**Quadratic mixture lattices: coefficients, variances and an etch-rate application**

A silicon etchant is blended from three stock solutions of fixed strength: HF (component 1), HNO₃ (component 2) and acetic acid (component 3). If Vᵢ is the volume of stock i measured before mixing, the proportions are xᵢ = Vᵢ/(V₁ + V₂ + V₃). They satisfy xᵢ ≥ 0 and x₁ + x₂ + x₃ = 1, so a blend is a point of a triangle. A "pure blend" contains one stock, and xᵢ = 1 refers to that stock solution, water included.

The expected etch rate at blend x is η(x). Temperature, stirring, etch time and wafer type are held fixed. Sums over i < j run over the pairs 12, 13 and 23. True coefficients are written β and their estimates b.

**Problem 1. From the full quadratic to the mixture form**

Suppose that η is a quadratic polynomial,

η = c₀ + Σᵢ cᵢxᵢ + Σᵢ cᵢᵢxᵢ² + Σ_{i<j} cᵢⱼxᵢxⱼ.

Show that on the triangle it can be written with six coefficients, and express these through the c's.

**Solution.** The full polynomial has ten coefficients, but the constraint ties its terms together. Since the proportions sum to one, the constant can be multiplied by that sum:

c₀ = c₀(x₁ + x₂ + x₃).

For the squares, replace one factor xᵢ by one minus the other proportions:

xᵢ² = xᵢ(1 − Σ_{j≠i} xⱼ) = xᵢ − Σ_{j≠i} xᵢxⱼ.

After multiplication by cᵢᵢ and summation over i, each product xᵢxⱼ appears twice, once from xᵢ² and once from xⱼ². Hence

Σᵢ cᵢᵢxᵢ² = Σᵢ cᵢᵢxᵢ − Σ_{i<j}(cᵢᵢ + cⱼⱼ)xᵢxⱼ.

Collecting terms gives the Scheffé quadratic

η = Σᵢ βᵢxᵢ + Σ_{i<j} βᵢⱼxᵢxⱼ,

βᵢ = c₀ + cᵢ + cᵢᵢ,  βᵢⱼ = cᵢⱼ − cᵢᵢ − cⱼⱼ.

The missing constant and the missing squares therefore impose no restriction: every quadratic on the triangle has this form. The coefficient βᵢⱼ also contains the curvatures cᵢᵢ and cⱼⱼ, so it isn't the cross coefficient of the original polynomial alone.

**Problem 2. Six blends determine six coefficients**

Runs are made at the three pure blends and at the three blends with equal parts of two stocks. Let yᵢ and yᵢⱼ be the mean responses there, with the same number r of runs at every point. Find the least-squares coefficients.

**Solution.** At pure blend i all products vanish, and the fitted value is bᵢ. At the equal-parts blend of i and j, xᵢ = xⱼ = 1/2, and the fitted value is

bᵢ/2 + bⱼ/2 + bᵢⱼ/4.

Ask first whether the fitted surface can pass through all six means. The pure blends require

bᵢ = yᵢ.

The equal-parts blends then require yᵢⱼ = (yᵢ + yⱼ)/2 + bᵢⱼ/4, or

bᵢⱼ = 4yᵢⱼ − 2yᵢ − 2yⱼ.

These equations have one solution for any set of means. The sum of squared residuals splits into the scatter of runs about their own point means, which the coefficients can't change, and r times the squared distances between means and fitted values. The solution makes the second part zero, so it's the unique least-squares fit. It also shows that the six coefficients of Problem 1 are unique, because η at the six points fixes them.

Rearranged, the second formula reads

bᵢⱼ/4 = yᵢⱼ − (yᵢ + yⱼ)/2.

A quarter of the coefficient is the height of the midpoint response above the straight line between the two pure blends. A positive bᵢⱼ means that the measured mean rate of the equal-parts blend lies above the average of the measured means of its two stocks.

**Problem 3. Variances and covariances**

Each run has an error of mean zero and variance σ², equal at all blends, and different runs have uncorrelated errors. Find the variances and covariances of the coefficients. Then find the variance of b₁₂ − b₁₃, and determine what happens if each run is a freshly mixed bath in which n wafers are etched.

**Solution.** Each of the six means has variance σ²/r, and the means are mutually uncorrelated. The variance of a linear combination is then σ²/r times the sum of its squared weights:

Var(bᵢ) = σ²/r,

Var(bᵢⱼ) = (4² + 2² + 2²)σ²/r = 24σ²/r.

Covariances follow from the weights on shared means. The coefficients bᵢ and bᵢⱼ share yᵢ with weights 1 and −2. The coefficients bᵢⱼ and bᵢₖ, with j ≠ k, share yᵢ with weights −2 and −2. Thus

Cov(bᵢ, bᵢⱼ) = −2σ²/r,  Cov(bᵢⱼ, bᵢₖ) = 4σ²/r.

Two different pure-blend coefficients are uncorrelated, as are bₖ and bᵢⱼ when k is neither i nor j.

For the difference of two blending coefficients the covariance counts:

Var(b₁₂ − b₁₃) = (24 + 24 − 2·4)σ²/r = 40σ²/r.

Direct expansion confirms it. In b₁₂ − b₁₃ = 4y₁₂ − 4y₁₃ − 2y₂ + 2y₃ the mean y₁ has cancelled, and the squared weights sum to 16 + 16 + 4 + 4 = 40.

The factor 24 reflects the scale of bᵢⱼ. The midpoint deviation bᵢⱼ/4 has variance 24σ²/(16r) = 3σ²/(2r), which is the sum of σ²/r from the midpoint and σ²/(4r) from each end.

Now let a bath carry a mixing error of variance σ_m², common to its n wafers, and let each wafer add an independent error of variance σ_w². If a run's response is the average over its wafers, then

σ² = σ_m² + σ_w²/n,

Var(bᵢⱼ) = 24(σ_m² + σ_w²/n)/r.

More wafers in the same bath reduce the second term and leave 24σ_m²/r untouched. The number r must therefore count independently mixed baths, not wafers.

**Problem 4. Prediction variance and optimality of the lattice**

Express the fitted response at any blend through the six means. Show that its variance nowhere exceeds σ²/r, and deduce that equal replication of the six points is D-optimal, meaning that it maximises the determinant of the information matrix for a given total number of runs.

**Solution.** Insert the coefficients of Problem 2 into the Scheffé form. The weight of yᵢⱼ is 4xᵢxⱼ. The weight of yᵢ is

xᵢ − 2xᵢ Σ_{j≠i} xⱼ = xᵢ − 2xᵢ(1 − xᵢ) = xᵢ(2xᵢ − 1).

Hence

ŷ(x) = Σᵢ xᵢ(2xᵢ − 1)yᵢ + Σ_{i<j} 4xᵢxⱼyᵢⱼ,

and Var ŷ(x) = v(x)σ²/r with

v(x) = Σᵢ xᵢ²(2xᵢ − 1)² + 16 Σ_{i<j} xᵢ²xⱼ².

To bound v, expand the first square as

xᵢ²(2xᵢ − 1)² = xᵢ² − 4xᵢ³(1 − xᵢ).

The constraint gives two sums:

Σᵢ xᵢ² = 1 − 2Σ_{i<j} xᵢxⱼ,

Σᵢ xᵢ³(1 − xᵢ) = Σ_{i<j} xᵢxⱼ(xᵢ² + xⱼ²).

Therefore

1 − v(x) = Σ_{i<j} xᵢxⱼ[2 + 4(xᵢ² + xⱼ²) − 16xᵢxⱼ]

= 2 Σ_{i<j} xᵢxⱼ[1 − 4xᵢxⱼ + 2(xᵢ − xⱼ)²].

Because 4xᵢxⱼ ≤ (xᵢ + xⱼ)² ≤ 1, no term is negative, and v(x) ≤ 1. Equality requires, for each pair, either xᵢxⱼ = 0 or xᵢ = xⱼ = 1/2. These conditions select the six lattice points.

The Kiefer–Wolfowitz equivalence theorem applies to a linear model with uncorrelated errors of equal variance on a compact region. It implies that a design is D-optimal if the largest value of N Var ŷ(x)/σ² equals the number of coefficients, where N is the number of runs. Here N = 6r, so this quantity is 6v(x), with maximum 6. The model has six coefficients, and the equally replicated lattice is D-optimal for the full triangle.

At the centroid, xᵢ = 1/3, the pure-blend weights are −1/9 and the equal-parts weights are 4/9. Thus

v = 3/81 + 3·16/81 = 17/27.

**Problem 5. Intervals and a check of the model**

The errors are now also normal and independent. Construct confidence intervals for the coefficients when r ≥ 2. Explain why the six means can't test the quadratic form, and construct a test from m additional independent runs at the centroid.

**Solution.** Let Q be the sum of squared deviations of the runs from their own point means, added over the six points. Each point contributes r − 1 degrees of freedom, so

s² = Q/ν,  ν = 6(r − 1),

is an unbiased estimate of σ². It uses replication alone and doesn't depend on the quadratic form. For normal errors it's independent of the means, and (bᵢⱼ − βᵢⱼ)/(s√(24/r)) follows Student's t distribution with ν degrees of freedom. The interval is

bᵢⱼ ± t s√(24/r),

where a t variable lies between −t and t with the chosen probability P. For βᵢ the root is replaced by √(1/r).

The factor t follows from a polynomial when ν is even. Student's density is proportional to (1 + T²/ν)^(−(ν+1)/2). The substitution T = √ν u/√(1 − u²) turns density times dT into a multiple of (1 − u²)^((ν−2)/2) du. One therefore solves

∫₀^w (1 − u²)^((ν−2)/2) du = P ∫₀¹ (1 − u²)^((ν−2)/2) du

for w and sets t = √ν w/√(1 − w²).

The fitted surface passes through all six means whatever their values, so they leave no residual with which to test the form. Let y_c be the mean of the m centroid runs, and let D = y_c − ŷ(1/3, 1/3, 1/3). The two parts of D come from different runs, so

Var(D) = σ²(1/m + 17/(27r)).

If the quadratic holds, D has mean zero, and D divided by s√(1/m + 17/(27r)) follows the same t distribution. Suppose instead that η contains an additional term β₁₂₃x₁x₂x₃. This term vanishes at all six lattice points, leaves the expected fit unchanged and gives D the mean β₁₂₃/27. The centroid thus reveals a three-component term that the lattice can't see.

**Problem 6. Etch rate of the HF–HNO₃–acetic acid blends**

Each of the six blends is mixed and run 3 times, in random order, with one wafer per bath. Each reading is the measured thickness loss of the wafer divided by the etch time, so a measurement error can make it negative. The following constructed readings, in nm/s, define a model data set:

- HF: −2, 4, 1
- HNO₃: −1, 4, −3
- Acetic acid: −2, 3, −4
- HF and HNO₃, equal parts: 368, 358, 372
- HF and acetic acid, equal parts: 3, −3, 3
- HNO₃ and acetic acid, equal parts: 2, −3, 4

Another 3 independent baths with equal parts of all three stocks give 169, 160 and 166 nm/s. Assume independent normal errors of equal variance. Find the coefficients with 95 % confidence intervals, compare b₁₂ with b₁₃, and check the centroid. Finally, find the replication that would bring the standard error of each bᵢⱼ to at most 9 nm/s.

**Solution.** The pure-blend means are the first three coefficients:

b₁ = 1.0 nm/s, b₂ = 0 nm/s, b₃ = -1.0 nm/s.

The equal-parts means are

y₁₂ = 366.0 nm/s, y₁₃ = 1.0 nm/s, y₂₃ = 1.0 nm/s.

With bᵢⱼ = 4yᵢⱼ − 2yᵢ − 2yⱼ they give

b₁₂ = 1462.0 nm/s, b₁₃ = 4.0 nm/s, b₂₃ = 6.0 nm/s.

The scatter within the six points has ν = 12 degrees of freedom and gives s = 4.32 nm/s. The estimated standard errors are s/√r = 2.49 nm/s for a pure-blend coefficient and s√(24/r) = 12.2 nm/s for a blending coefficient. The integral equation of Problem 5, here with exponent 5, gives t = 2.179. The half-widths are therefore 5.43 nm/s for each βᵢ and 26.6 nm/s for each βᵢⱼ.

The interval for β₁₂ lies wholly above zero: in this data set the HF–HNO₃ midpoint etches faster than the average of its two stocks, by an estimated b₁₂/4 = 365.5 nm/s. The intervals for β₁₃ and β₂₃ both contain zero, so the signs of these two coefficients aren't settled at the chosen confidence level.

For the comparison, b₁₂ − b₁₃ = 1458.0 nm/s, with standard error s√(40/r) = 15.8 nm/s. Its interval, with half-width 34.4 nm/s, also lies above zero.

At the centroid the fitted rate is

ŷ = (b₁ + b₂ + b₃)/3 + (b₁₂ + b₁₃ + b₂₃)/9 = 163.6 nm/s.

The mean of the check runs is 165.0 nm/s, so D = 1.44 nm/s. Its standard error is 3.18 nm/s, and the half-width of the interval is 6.94 nm/s. The interval contains zero, and the check doesn't reject the quadratic form. It tests the centroid, not every other blend.

The fitted rate falls steadily from the equal-parts HF–HNO₃ blend to pure acetic acid, and the mean of the check runs lies close to the curve, although the fit doesn't use it. The curve is ŷ against the acetic acid proportion x₃, with x₁ = x₂ throughout; the points are the measured means at x₃ = 0, 1/3 and 1.

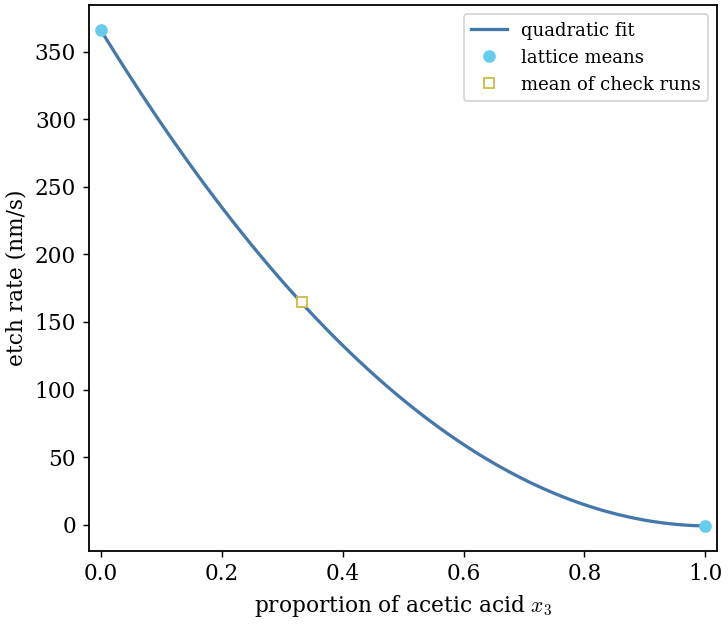

For the next experiment, take σ = s as the planning value. The condition √(24σ²/r) ≤ δ, with δ = 9 nm/s, becomes

r ≥ 24σ²/δ² = 5.53.

The smallest whole number that satisfies it is r = 6, which requires 36 independently mixed baths over the six lattice points.